\section*{A grating on an anisotropic Landau level: worked problem with margin comments}

\paragraph{Problem.}
A model of an AlAs quantum well keeps one valley and one spin direction of electrons with charge $-e$, $e>0$, in the unbounded $xy$ plane. The in-plane masses are assumed to be $m_x=1.0\,m_e$ and $m_y=0.2\,m_e$. The field $\mathbf B=B\hat{\mathbf z}$ has $B=5\,\mathrm{T}$, and
\begin{equation}
H=\frac{\pi_x^2}{2m_x}+\frac{\pi_y^2}{2m_y},\qquad \boldsymbol\pi=\mathbf p+e\mathbf A .
\end{equation}
A grating of period $a=50\,\mathrm{nm}$ adds the potential energy $V_0\cos(\mathbf q\cdot\mathbf r)$ with $V_0=0.2\,\mathrm{meV}$. Its wave vector is either $\mathbf q=(g,0)$ or $\mathbf k=(0,g)$, where $g=2\pi/a$. Matrix elements of the grating between different Landau levels are dropped.

(a) Find the widths of the levels $n=0$ and $n=1$ for both directions of the grating.

(b) Let $P_n$ project onto level $n$ and let $\bar\rho_{\mathbf q}=P_0e^{-i\mathbf q\cdot\mathbf r}P_0$. With $\mathbf p=\mathbf q+\mathbf k=(g,g)$, from here on a wave vector, find the number $C$ in $[\bar\rho_{\mathbf q},\bar\rho_{\mathbf p}]=C\,\bar\rho_{\mathbf q+\mathbf p}$.

(c) Find the largest field at which the guiding-centre factors of the two gratings commute.

\section*{Solution}

\paragraph{Beside ``the guiding centre'': where the sign comes from.}
With $\ell^2=\hbar/(eB)$, the definition of $\boldsymbol\pi$ gives $[\pi_x,\pi_y]=-i\hbar eB=-i\hbar^2/\ell^2$. The combinations
\begin{equation}
R_x=x-\frac{\ell^2}{\hbar}\pi_y,\qquad R_y=y+\frac{\ell^2}{\hbar}\pi_x
\label{eq:R}
\end{equation}
commute with both components of $\boldsymbol\pi$. For instance, $[R_x,\pi_x]=i\hbar-(\ell^2/\hbar)(i\hbar^2/\ell^2)=0$. Because $R_y$ commutes with $\pi_y$,
\begin{equation}
[R_x,R_y]=[x,R_y]=\frac{\ell^2}{\hbar}[x,\pi_x]=i\ell^2 .
\label{eq:RR}
\end{equation}
Reversing the field or the charge reverses this sign. No mass has entered. Here $\ell=11.5\,\mathrm{nm}$ and $g\ell=1.44$.

\paragraph{Beside ``rescale the metric'': what is stretched.}
Set $\lambda=(m_x/m_y)^{1/4}=1.50$ and define
\begin{equation}
X=\lambda x,\quad Y=\frac{y}{\lambda},\quad
\Pi_x=\frac{\pi_x}{\lambda},\quad \Pi_y=\lambda\pi_y,\quad
Q_x=\frac{q_x}{\lambda},\quad Q_y=\lambda q_y .
\end{equation}
Capital letters $\mathbf K$ and $\mathbf P$ denote $\mathbf k$ and $\mathbf p$ after the same rescaling. Coordinates and wave vectors stretch oppositely, so $\mathbf q\cdot\mathbf r=Q_xX+Q_yY$. The commutator $[\Pi_x,\Pi_y]=-i\hbar^2/\ell^2$ is unchanged, and with $m_*=\sqrt{m_xm_y}$ the Hamiltonian becomes isotropic:
\begin{equation}
H=\frac{\Pi_x^2+\Pi_y^2}{2m_*}=\hbar\omega\left(\alpha^\dagger\alpha+\tfrac12\right),\quad
\alpha=\frac{\ell}{\sqrt2\,\hbar}(\Pi_x-i\Pi_y),\quad \omega=\frac{eB}{m_*}.
\end{equation}
The minus sign in $\alpha$ gives $[\alpha,\alpha^\dagger]=+1$. The level spacing is $\hbar\omega=1.29\,\mathrm{meV}$.

\paragraph{Beside ``project the plane wave'': the Laguerre factor.}
Solving (\ref{eq:R}) for $\mathbf r$ splits the phase into two commuting parts:
\begin{equation}
\mathbf q\cdot\mathbf r=\mathbf q\cdot\mathbf R+\frac{\ell^2}{\hbar}(Q_x\Pi_y-Q_y\Pi_x).
\end{equation}
Insert $\Pi_x=\hbar(\alpha+\alpha^\dagger)/(\sqrt2\,\ell)$ and $\Pi_y=i\hbar(\alpha-\alpha^\dagger)/(\sqrt2\,\ell)$. With $w=\ell(Q_x+iQ_y)/\sqrt2$,
\begin{equation}
e^{-i\mathbf q\cdot\mathbf r}=e^{-i\mathbf q\cdot\mathbf R}\,e^{w\alpha-\bar w\alpha^\dagger}
=e^{-i\mathbf q\cdot\mathbf R}\,e^{-|w|^2/2}e^{-\bar w\alpha^\dagger}e^{w\alpha}.
\end{equation}
In the diagonal element for level $n$, equal powers of $\alpha^\dagger$ and $\alpha$ survive:
\begin{equation}
F_n(\mathbf q)=e^{-|w|^2/2}\sum_{j=0}^{n}\frac{(-|w|^2)^j}{(j!)^2}\frac{n!}{(n-j)!}
=L_n\!\left(\tfrac12Q^2\ell^2\right)e^{-Q^2\ell^2/4}.
\label{eq:F}
\end{equation}
Therefore
\begin{equation}
P_ne^{-i\mathbf q\cdot\mathbf r}P_n=F_n(\mathbf q)\,e^{-i\mathbf q\cdot\mathbf R}P_n,\qquad
Q^2=\sqrt{\frac{m_y}{m_x}}\,q_x^2+\sqrt{\frac{m_x}{m_y}}\,q_y^2 .
\label{eq:proj}
\end{equation}
The projector on the right must stay: the left side annihilates every other level, while $e^{-i\mathbf q\cdot\mathbf R}$ alone is unitary on all of them.

\paragraph{Beside ``the level broadens'': answer (a).}
Since $F_n$ is real and even in $\mathbf q$, the projected grating is $V_0F_n(\mathbf q)\cos(\mathbf q\cdot\mathbf R)P_n$. Its width requires the spectrum of $\mathbf q\cdot\mathbf R$. From (\ref{eq:RR}), for real $\tau$,
\begin{equation}
e^{-i\tau\mathbf k\cdot\mathbf R}(\mathbf q\cdot\mathbf R)e^{i\tau\mathbf k\cdot\mathbf R}
=\mathbf q\cdot\mathbf R-\tau\ell^2(q_xk_y-q_yk_x).
\end{equation}
The spectrum is unchanged by any real shift, so it is the whole real line. The cosine then fills $[-1,1]$, and the level width is
\begin{equation}
W_n(\mathbf q)=2V_0|F_n(\mathbf q)| .
\end{equation}
For the two directions the Laguerre argument $Q^2\ell^2/2$ is $g^2\ell^2/(2\lambda^2)=0.465$ and $\lambda^2g^2\ell^2/2=2.32$, respectively. Equation (\ref{eq:F}) gives:

\begin{center}
\begin{tabular}{lcccc}
wave vector & $F_0$ & $W_0$ (meV) & $F_1$ & $W_1$ (meV)\\
\hline
$(g,0)$ & $0.793$ & $0.317$ & $0.424$ & $0.170$\\
$(0,g)$ & $0.313$ & $0.125$ & $-0.414$ & $0.166$
\end{tabular}
\end{center}

The negative $F_1(\mathbf k)$ means that the projected potential in level 1 has its minima at the guiding-centre positions where $\cos(\mathbf k\cdot\mathbf R)=1$, although the bare potential has its maxima at the corresponding electron positions. Each $|F_n|\le1$, because $F_n$ is a diagonal element of a unitary operator. Since $2V_0<\hbar\omega$ here, the two broadened levels do not overlap.

Whereas $F_0$ stays positive and falls steadily with the Laguerre argument $Q^2\ell^2/2$, $F_1$ changes sign where this argument equals 1. The plot shows both factors and marks the arguments of the two gratings for $B=5\,\mathrm{T}$, $a=50\,\mathrm{nm}$ and the assumed masses. The marks lie on opposite sides of the zero of $F_1$, at nearly equal $|F_1|$, so turning the grating changes $W_0$ strongly but $W_1$ very little.

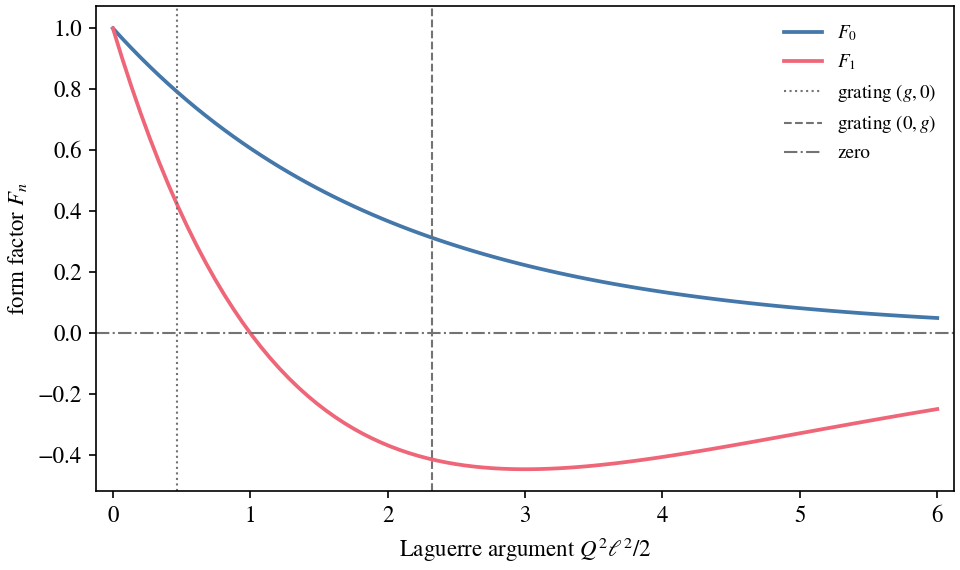

\paragraph{Beside ``$\bar z\to2\ell^2\partial_z$'': which $z$, and why to the left.}
In the gauge $\mathbf A=\frac B2(-y,x)$, put $z=X-iY$. Then
\begin{equation}
\alpha=-i\sqrt2\,\ell\left(\partial_{\bar z}+\frac{z}{4\ell^2}\right),
\end{equation}
so $\alpha\psi=0$ gives $\psi=f(z)e^{-|z|^2/4\ell^2}$. For this charge and field direction, holomorphic functions require $X-iY$, not $X+iY$. Let $f$ and $h$ be polynomials in $z$. Because $\partial_z\overline{h(z)}=0$, integration by parts gives
\begin{equation}
\int\!\bar h\,\bar z f\,e^{-|z|^2/2\ell^2}\,d^2r
=-2\ell^2\!\int\!\bar h f\,\partial_ze^{-|z|^2/2\ell^2}\,d^2r
=\int\!\bar h\,(2\ell^2\partial_zf)\,e^{-|z|^2/2\ell^2}\,d^2r .
\end{equation}
The derivative acts on every holomorphic factor under the integral, including powers of $z$ that belong to the operator. Thus $\bar z^mz^j$ projects to $(2\ell^2\partial_z)^mz^j$. On $f=1$, the operator $\bar zz$ gives $2\ell^2$, which is the mean of $|z|^2$ in that state; the opposite order would give zero.

The same ordering produces the Gaussian in $F_0$. Let $\kappa=Q_x-iQ_y$, so that $\mathbf q\cdot\mathbf r=\frac12(\kappa\bar z+\bar\kappa z)$. The plane wave projects to
\begin{equation}
e^{-i\kappa\ell^2\partial_z}e^{-i\bar\kappa z/2}
=e^{-|\kappa|^2\ell^2/4}\,e^{-i(\kappa\ell^2\partial_z+\bar\kappa z/2)},
\end{equation}
where the commutator of the two exponents is $-|\kappa|^2\ell^2/2$. The last exponential is $e^{-i\mathbf q\cdot\mathbf R}$ in this representation, and the prefactor is $F_0(\mathbf q)$ because $|\kappa|^2=Q^2$.

\paragraph{Beside ``the algebra closes'': the metric drops out, then returns.}
Write $\mathbf q\wedge\mathbf p=q_xp_y-q_yp_x$. Since $[\mathbf q\cdot\mathbf R,\mathbf p\cdot\mathbf R]=i\ell^2\,\mathbf q\wedge\mathbf p$ is a number, the Baker--Campbell--Hausdorff formula gives
\begin{equation}
e^{-i\mathbf q\cdot\mathbf R}e^{-i\mathbf p\cdot\mathbf R}
=e^{-i\ell^2\mathbf q\wedge\mathbf p/2}\,e^{-i(\mathbf q+\mathbf p)\cdot\mathbf R}.
\end{equation}
Subtracting the product in the opposite order yields
\begin{equation}
[e^{-i\mathbf q\cdot\mathbf R},e^{-i\mathbf p\cdot\mathbf R}]
=-2i\sin\!\left(\tfrac12\ell^2\,\mathbf q\wedge\mathbf p\right)e^{-i(\mathbf q+\mathbf p)\cdot\mathbf R}.
\label{eq:gmp}
\end{equation}
The stretching preserves areas, $\mathbf Q\wedge\mathbf P=\mathbf q\wedge\mathbf p$, so the masses are absent from (\ref{eq:gmp}).

The projected densities also carry form factors. By (\ref{eq:proj}), $C$ contains the ratio
\begin{equation}
\frac{F_0(\mathbf q)F_0(\mathbf p)}{F_0(\mathbf q+\mathbf p)}
=\exp\!\left[\frac{\ell^2}{4}\left(|\mathbf Q+\mathbf P|^2-Q^2-P^2\right)\right]
=e^{\ell^2\mathbf Q\cdot\mathbf P/2}.
\end{equation}
The Girvin--MacDonald--Platzman algebra with the rescaled metric is therefore
\begin{equation}
[\bar\rho_{\mathbf q},\bar\rho_{\mathbf p}]
=-2i\sin\!\left(\tfrac12\ell^2\,\mathbf q\wedge\mathbf p\right)
e^{\ell^2\mathbf Q\cdot\mathbf P/2}\,\bar\rho_{\mathbf q+\mathbf p}.
\label{eq:density}
\end{equation}
For several electrons, $\bar\rho_{\mathbf q}$ becomes a sum over particles. Operators of different particles commute, so the cross terms vanish and (\ref{eq:density}) keeps its form.

\paragraph{Beside ``insert the wave vectors'': answer (b).}
For $\mathbf q=(g,0)$ and $\mathbf p=(g,g)$, the wedge product is $g^2$ and the metric product is $\mathbf Q\cdot\mathbf P=g^2/\lambda^2$. Both have the unit $\mathrm{nm}^{-2}$, which $\ell^2$ cancels. The sine has the argument $g^2\ell^2/2=1.04$, and the exponential equals $1.59$. Hence
\begin{equation}
C=-2i\sin\!\left(\frac{g^2\ell^2}{2}\right)\exp\!\left(\frac{g^2\ell^2}{2\lambda^2}\right)
=-2.74\,i .
\end{equation}
The unprojected plane waves commute. Inserting $P_0$ between them removes the intermediate states in higher levels, and this removal produces the nonzero $C$.

\paragraph{Beside ``they commute at special fields'': answer (c).}
For $\mathbf q=(g,0)$ and $\mathbf k=(0,g)$, the commutator (\ref{eq:gmp}) vanishes when $\ell^2g^2/2=j\pi$ with $j=1,2,\ldots$. Substituting $\ell^2=\hbar/(eB)$ and $g=2\pi/a$ gives
\begin{equation}
B_j=\frac{h}{j\,e\,a^2},\qquad B_1=1.65\,\mathrm{T}.
\end{equation}
The largest such field is $B_1$, at which one square of side $a$ holds one flux quantum $h/e$. The masses change the widths in (a) and the coefficient in (b), but not this field.